## Appendix: Limits and scaling of knock-out gas depletion

### Balance and dimensionless groups

A slab of gas with thickness $\ell=V/A$ lies between a target and an open face of area $A$. Sputtered atoms cross it along its normal with entrance flux $G$. The premises are:

- The gas density $n$ in the slab is uniform, and gas atoms count as at rest in the collision rate.
- A sputtered atom leaves the fast beam at its first collision, with cross section $\sigma$. That collision expels one gas atom through $A$.
- Gas inside and outside is Maxwellian at temperature $T$, with mean speed $v=\sqrt{8k_BT/(\pi m)}$. It passes $A$ in free molecular flow, and the other faces return it.

The reservoir density is $n_0$. The net supply per area, $v(n_0-n)/4$, equals the loss $G(1-e^{-n\sigma\ell})$. Five variables $(G,\sigma,\ell,v,n_0)$ with two dimensions, length and time, give three groups: $\sigma/\ell^2$, which drops out of the balance, and

$$\beta=\frac{4G\sigma\ell}{v},\qquad \tau=n_0\sigma\ell .$$

With $f=n/n_0$ the balance reads

$$1-f=\frac{\beta}{\tau}\left(1-e^{-\tau f}\right).$$

For $\tau\to0$ the right side becomes $\beta f$, so

$$\frac{n}{n_0}=\frac{1}{1+4G\sigma V/(Av)} .$$

### Thin limit, $\tau\to0$

The expansions are $f=1-\beta+\beta^2-\dots$ for small $\beta$ and $f=\beta^{-1}-\beta^{-2}+\dots$ for large $\beta$. The leading terms $1$ and $1/\beta$ meet at $\beta=1$, where $f=1/2$.

The setting is a W flux of 2 × 10²¹ m⁻² s⁻¹ in Kr (mass 83.8 amu) with $V/A=$ 15 mm. Assumed model parameters are $\sigma=$ 2 × 10⁻¹⁹ m², $T=$ 400 K and a reservoir pressure of 0.1 Pa. Each crossover below keeps the other parameters of $\beta$ fixed.

| Parameter | Weak depletion | Strong depletion | Crossover | Value |
|---|---|---|---|---|
| $G$ | $1-G/G_*$ | $G_*/G-(G_*/G)^2$ | $G_*=v/(4\sigma\ell)$ | 2.65 × 10²² m⁻² s⁻¹ |
| $\sigma$ | $1-\sigma/\sigma_*$ | $\sigma_*/\sigma-(\sigma_*/\sigma)^2$ | $\sigma_*=v/(4G\ell)$ | 2.65 × 10⁻¹⁸ m² |
| $\ell$ | $1-\ell/\ell_*$ | $\ell_*/\ell-(\ell_*/\ell)^2$ | $\ell_*=v/(4G\sigma)$ | 199 mm |
| $v$ | $1-v_*/v$ | $v/v_*-(v/v_*)^2$ | $v_*=4G\sigma\ell$ | 24 m/s |

At fixed $G$, $\sigma$ and $\ell$, $\beta\propto\sqrt{m/T}$.

$G$ is varied in the plot of the thin-limit ratio $n/n_0$ for Kr, with $\ell=$ 15 mm, $\sigma=$ 2 × 10⁻¹⁹ m² and $T=$ 400 K held fixed. The ratio follows the leading terms $1$ and $G_*/G$ far from the crossover and lies below them around $G_*$, where they meet and the ratio is $1/2$.

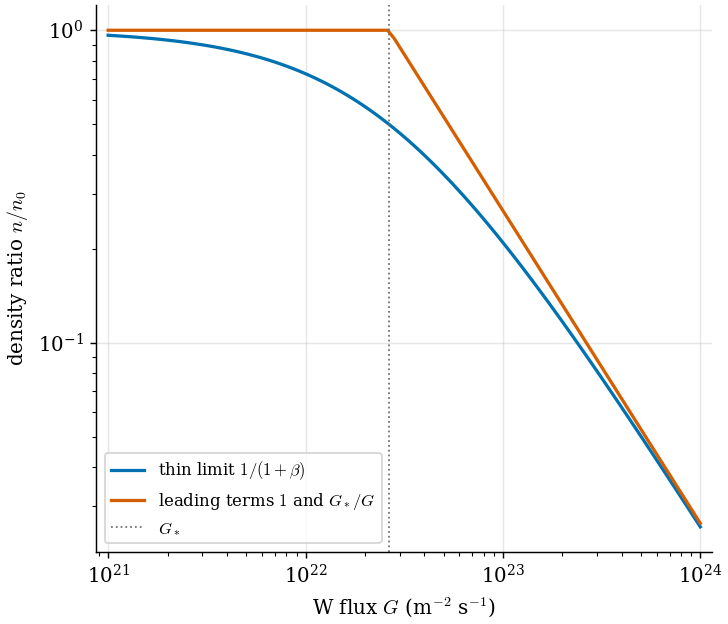

### Finite density

**Small $n_0$.** Inserting $f=(1+\beta)^{-1}+c\tau$ into the balance and collecting terms linear in $\tau$ gives

$$f=\frac{1}{1+\beta}+\frac{\beta\tau}{2(1+\beta)^3}+O(\tau^2).$$

**Large $n_0$.** At fixed $\beta$, iteration from $f=1$ gives $f=1-\beta/\tau+(\beta/\tau)e^{\beta-\tau}+\dots$. The leading depletions $\beta/(1+\beta)$ and $\beta/\tau$ meet at $\tau=1+\beta$.

**Large $G$ or small $v$.** At fixed $\tau$, $f=\beta^{-1}+(\tau/2-1)\beta^{-2}+\dots$.

**Large $\sigma$ or $\ell$.** At fixed $n_0$, the ratio $g=\beta/\tau=4G/(n_0v)$ stays constant while $\tau\to\infty$:

- $g<1$: $f=1-g+g\,e^{-(1-g)\tau}+\dots$
- $g=1$: $f=W(\tau)/\tau$, with $W$ the Lambert function.
- $g>1$: $f=y/\tau-y/[(g-1)\tau^2]+\dots$, with $y=\ln[g/(g-1)]$.

### Numbers for the setting

| Quantity | Value |
|---|---|
| $v$ | 318 m/s |
| $\beta$ | 0.0755 |
| $\tau$ | 0.0543 |
| $g$ | 1.39 |
| $f$, thin limit | 0.92980 |
| $f$, first order in $\tau$ | 0.93145 |
| $f$, root of the balance | 0.93143 |
| Pressure at $\tau=1+\beta$ | 1.98 Pa |

The model therefore places the setting on the weak-depletion side, $\beta<1$, with a density deficit of 6.86 %. Since $g>1$, a growing $\sigma$ or $\ell$ at this reservoir density drives $f$ to zero as $1/\tau$.